# Radiation-limited wafer temperature: margin comments on its response

**The passage.** A thermally isolated wafer absorbs the beam flux $q$ on its front. Its front and back have total emissivities $e_f$ and $e_b$, and both face large surroundings at $T_0$. The wafer settles at

$$T=\left[T_0^4+\frac{q}{\sigma(e_f+e_b)}\right]^{1/4},$$

where $\sigma$ is the Stefan–Boltzmann constant and temperatures are absolute.

**Premises.** The wafer is isothermal and opaque. Its faces are diffuse and gray, the rim radiates nothing, and neither gas nor supports carry heat away. Emissivities do not depend on temperature. Each change below states which premise, if any, it replaces.

**The reference case.** A GaAs wafer of diameter $D=$ 100 mm absorbs $P=$ 20 W. Both emissivities are set to 0.5, and the surroundings are at 300 K. The flux is 2550 W/m², and the wafer settles at 479.8 K.

**The question.** One item is changed at a time, and the others stay as in the reference case. Does the wafer become hotter or colder, and by how much?

1. The absorbed power is doubled.
2. A metal film lowers the back emissivity to 0.1.
3. The surroundings are warmed to 320 K.
4. The same power falls on a wafer of diameter 150 mm.
5. The back faces a close, partly reflecting platen at $T_0$.
6. The faces absorb radiation from the surroundings less well than they emit their own.
7. The beam is modulated at unchanged mean power.
8. The wafer is made twice as thick.

The comments answer each item first by reasoning and then by calculation.

## At "settles": why thickness drops out

Write $S=e_f+e_b$, and let $C$ be the heat capacity per unit of wafer area. The energy balance is

$$C\frac{dT}{dt}=q-\sigma S\,(T^4-T_0^4).$$

The right side falls steadily as $T$ rises. It is positive below the stated temperature and negative above it, so the wafer approaches that temperature from either side, and there is no second steady state.

**Change 8, reasoning.** Thickness enters through $C$, and $C$ multiplies a derivative that vanishes in the steady state. The response of the final temperature is zero.

**Calculation.** For a small deviation $\delta$ from the steady state, the balance becomes $C\,d\delta/dt=-4\sigma ST^3\delta$. The deviation decays with the time constant

$$\tau=\frac{C}{4\sigma S T^3}.$$

Doubling the thickness doubles $C$ and therefore $\tau$. The wafer takes longer to reach the same temperature.

## At the fourth root: one ruler for several changes

Define the beam term $u=q/(\sigma S)$ and its share of the fourth power,

$$x=\frac{u}{T^4}=1-\left(\frac{T_0}{T}\right)^4 .$$

In the reference case $x=$ 0.847. Since $q=4P/(\pi D^2)$, the beam term is proportional to $P/(SD^2)$. Differentiating $T^4=T_0^4+u$ gives

$$\frac{dT}{T}=\frac{x}{4}\left(\frac{dP}{P}-\frac{dS}{S}-2\frac{dD}{D}\right)+(1-x)\frac{dT_0}{T_0}.$$

The signs can be read off at once. More power heats the wafer, while more emissivity or more area at fixed power cools it. Warmer surroundings heat it.

For sizes, a convenient ruler is

$$\Theta=P\,\frac{\partial T}{\partial P}=\frac{xT}{4},$$

which is 101.6 K here. It is the temperature rise that a straight-line forecast assigns to a doubling of power. The changes below are finite, so the curvature decides on which side of the forecast the answer lies:

$$\frac{\partial^2T}{\partial P^2}=-\frac{3u^2}{16P^2T^7}<0,\qquad
\frac{\partial^2T}{\partial S^2}=\frac{u}{2S^2T^3}\left(1-\frac{3x}{8}\right)>0 .$$

The second sign follows from $x<1$. The temperature is concave in power and convex in emissivity.

## At "absorbed beam flux": one face receives, two faces emit

The flux is the absorbed power divided by the area of one face, $q=P/A$ with $A=\pi D^2/4$. Both faces emit, and this is already counted in the sum $e_f+e_b$. Dividing the power by $2A$ as well would count the second face twice.

**Change 1, reasoning.** The wafer becomes hotter. Concavity puts the rise below $\Theta$. A lower bound comes from the slope at the end of the change, where it is smallest. Let $T'$ be the new temperature. Then

$$T'^4=T_0^4+2u<2T^4,$$

so $T'<2^{1/4}T$. The slope $\partial T/\partial P$ is proportional to $T^{-3}$, and along the whole change it exceeds $2^{-3/4}$ of its initial value. Hence

$$2^{-3/4}\,\Theta<T'-T<\Theta .$$

The rise lies between 60.4 K and 101.6 K.

**Calculation.** At 40 W the result gives 559.4 K, a rise of 79.6 K. The first 20 W raised the wafer by 179.8 K above its surroundings. The second equal portion adds less, because the hotter wafer sheds more power per kelvin.

The full result is compared with the straight-line forecast from the reference case as the absorbed power varies, with the diameter held at 100 mm, both emissivities at 0.5 and the surroundings at 300 K. The two touch at 20 W, and on either side the full result bends below the line. At 40 W the forecast is too high by 22.1 K.

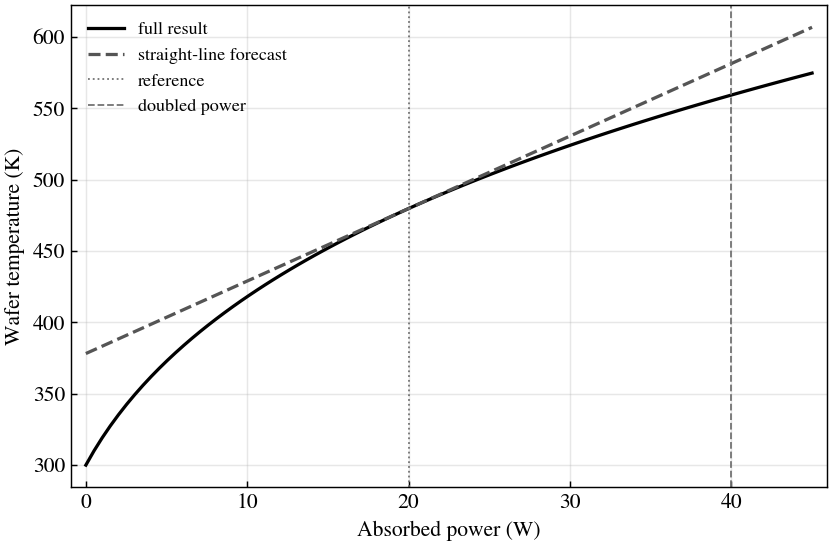

## At "front and back total emissivities": the sum decides

The two emissivities enter through their sum. If a coated wafer has unequal emissivities, turning it over leaves $T$ unchanged as long as the absorbed power is the same. This rests on the isothermal premise: the temperature of the emitting face does not depend on which face receives the beam.

**Change 2, reasoning.** The sum falls from $S$ to $S'$, so the wafer becomes hotter. Two straight-line forecasts enclose the answer.

- Forecast in $S$: the relative loss is $1-S'/S$, which gives a rise of $\Theta(1-S'/S)$. Convexity makes this too small.
- Forecast in $P$: since $P$ and $S$ enter as $P/S$, the loss acts like a power multiplied by $S/S'$. This gives a rise of $\Theta(S/S'-1)$. Concavity makes this too large.

Therefore

$$\Theta\left(1-\frac{S'}{S}\right)<T'-T<\Theta\left(\frac{S}{S'}-1\right).$$

With $S'=$ 0.60, the rise lies between 40.7 K and 67.8 K.

**Calculation.** The coated wafer settles at 536.7 K, a rise of 56.8 K. To bring it back to the reference temperature, the ratio $P/S$ must be restored. The absorbed power then has to be lowered to $PS'/S=$ 12 W.

## At "$T_0$": a kelvin outside is less than a kelvin inside

At fixed beam power,

$$\frac{\partial T}{\partial T_0}=\left(\frac{T_0}{T}\right)^3,$$

which is 0.244 in the reference case. The wafer does not simply ride at a fixed distance above its surroundings.

**Change 3, reasoning.** The wafer becomes hotter, but by less than the step $\Delta T_0=$ 20 K. The second derivative, $3T_0^2u/T^7$, is positive, so the initial slope gives a lower bound. Let $T_0'$ be the new temperature of the surroundings. During the change, the surroundings do not exceed $T_0'$ and the wafer does not fall below its initial $T$, which gives an upper bound:

$$\left(\frac{T_0}{T}\right)^3\Delta T_0<T'-T<\left(\frac{T_0'}{T}\right)^3\Delta T_0 .$$

The rise lies between 4.89 K and 5.93 K.

**Calculation.** The new temperature is 485.1 K, a rise of 5.31 K.

The same formula limits what cold surroundings can do. As $T_0\to0$, the wafer tends to $u^{1/4}=$ 460.3 K, which is 19.5 K below the reference case. Starting from the coated wafer of change 2, no cooling of the surroundings brings back the reference temperature: its beam term alone already exceeds the fourth power of that temperature.

## At "wafer": fixed power is not fixed flux

Diameter is absent from the formula when $q$ is prescribed. A larger wafer at the same flux has the same temperature. The answer changes when the power is held fixed.

**Change 4, reasoning.** The same heat leaves through a larger area, so the wafer becomes colder. The flux is multiplied by $r=(D/D')^2$, where $D'$ is the new diameter. This acts like a reduction of power by the fraction $1-r$ on the original wafer. A concave curve lies below its tangent at the reference point and above the chord from zero power to that point. The drop therefore obeys

$$(1-r)\,\Theta<T-T'<(1-r)(T-T_0).$$

It lies between 56.5 K and 99.9 K.

**Calculation.** The larger wafer settles at 409.3 K, a drop of 70.5 K.

## At "large surroundings": why the walls have no emissivity

Large surroundings return to the wafer a vanishing part of the radiation that it emits, and they send it black radiation at $T_0$. The emissivity of the walls then drops out. A close platen behind the wafer replaces this premise for the back face.

Let the platen be opaque, diffuse and gray, with emissivity $e_p$ and temperature $T_0$. The gap is narrow compared with the wafer diameter, so radiation does not escape at its edge. It is wide compared with the thermal wavelengths, so ray optics applies.

The back emits $e_b\sigma T^4$. The platen absorbs the fraction $e_p$ at the first strike. Each further round trip multiplies what is left by $(1-e_p)(1-e_b)$. Summing the geometric series gives an absorbed flux $F\sigma T^4$ with

$$F=\frac{e_be_p}{1-(1-e_b)(1-e_p)}=\frac{1}{1/e_b+1/e_p-1}.$$

The expression is symmetric in $e_b$ and $e_p$, so the wafer absorbs $F\sigma T_0^4$ of the platen's emission. The net loss from the back is $F\sigma(T^4-T_0^4)$. In the result, $e_b$ is replaced by $F$.

**Change 5, reasoning.** For $e_p<1$ one has $F<e_b$. Part of the wafer's radiation comes back and is reabsorbed, so the wafer becomes hotter although the platen is no warmer than the former surroundings. The bounds of change 2 apply with $S'=e_f+F$. For an assumed platen emissivity of 0.2, $F=$ 0.167, and the rise lies between 33.9 K and 50.8 K.

**Calculation.** The wafer settles at 524.1 K, a rise of 44.3 K. For a black platen, $e_p=1$ gives $F=e_b$, and the original result returns.

## At "emissivities", again: they also serve as absorptances

The term $T_0^4$ stands in the result with coefficient 1 because each face absorbs radiation from the surroundings with the same number with which it emits. Kirchhoff's law gives this equality for each wavelength and direction. Total values are averages over a spectrum: the emissivity over that of a black body at $T$, the absorptance over that of a black body at $T_0$. For gray faces the two averages agree. Without the gray premise, let $a_f$ and $a_b$ be the total absorptances for radiation from the surroundings, and let $e_f$ and $e_b$ be the total emissivities at the final temperature. The balance then gives

$$T^4=\frac{a_f+a_b}{e_f+e_b}\,T_0^4+\frac{q}{\sigma(e_f+e_b)}.$$

**Change 6, reasoning.** Take both absorptances at an assumed 0.25, while the emissivities at the final temperature stay at 0.5. The wafer receives less from the surroundings and becomes colder. The contribution of the surroundings to $T^4$ is halved, which removes the fraction $(1-x)/2$ of $T^4$. The fourth root is concave, so the drop exceeds its straight-line value $T(1-x)/8$. It is also less than half the drop $T-u^{1/4}$ that would follow if the faces absorbed nothing from the surroundings. The range is 9.17 K to 9.74 K.

**Calculation.** The result is 470.4 K, a drop of 9.44 K.

## At the steady beam: mean power does not fix mean temperature

Let the flux vary periodically about the same mean, and let the wafer have reached a periodic state. Over one period the stored heat returns to its initial value. Averaging the energy balance then gives

$$\langle T^4\rangle=T_0^4+\frac{\langle q\rangle}{\sigma S}=T_s^4,$$

where $T_s$ is the temperature under the steady beam.

**Change 7, reasoning.** The mean of a varying positive quantity is smaller than the fourth root of its mean fourth power. The mean temperature therefore falls below $T_s$. The peak must rise above $T_s$, since otherwise $\langle T^4\rangle$ would be too small.

**Calculation.** Let the temperature follow $T(t)=m+a\cos\omega t$ with an assumed amplitude $a=$ 20 K. For constant $C$, a non-negative flux can drive this wave if $C\omega a\le\sigma S[(m-a)^4-T_0^4]$. Averaging the fourth power gives

$$m^4+3m^2a^2+\tfrac38a^4=T_s^4,$$

and hence

$$m^2=\sqrt{T_s^4+\tfrac{15}{8}a^4}-\tfrac32a^2 .$$

To second order in $a/T_s$, the shift of the mean is $-3a^2/(4T_s)$, or −0.625 K. The full expression gives −0.625 K. The peak lies 19.4 K above $T_s$.

## The answers side by side

| Change | Sign | Size by reasoning (K) | Size by calculation (K) |
|---|---|---|---|
| 1. Power doubled | hotter | 60.4 to 101.6 | 79.6 |
| 2. Film on the back | hotter | 40.7 to 67.8 | 56.8 |
| 3. Warmer surroundings | hotter | 4.89 to 5.93 | 5.31 |
| 4. Larger wafer, same power | colder | 56.5 to 99.9 | 70.5 |
| 5. Close reflecting platen | hotter | 33.9 to 50.8 | 44.3 |
| 6. Weaker absorption from surroundings | colder | 9.17 to 9.74 | 9.44 |
| 7. Modulated beam, mean temperature | colder | 0.625 | 0.625 |
| 8. Double thickness | none | 0 | 0 |

Changes 1, 2, 4 and 5 act on the beam term $u$, which holds the share $x$ of $T^4$. Changes 3 and 6 act on the remaining share $1-x$. Change 7 leaves $\langle T^4\rangle$ as it was and redistributes the temperature in time, and change 8 alters the speed of approach.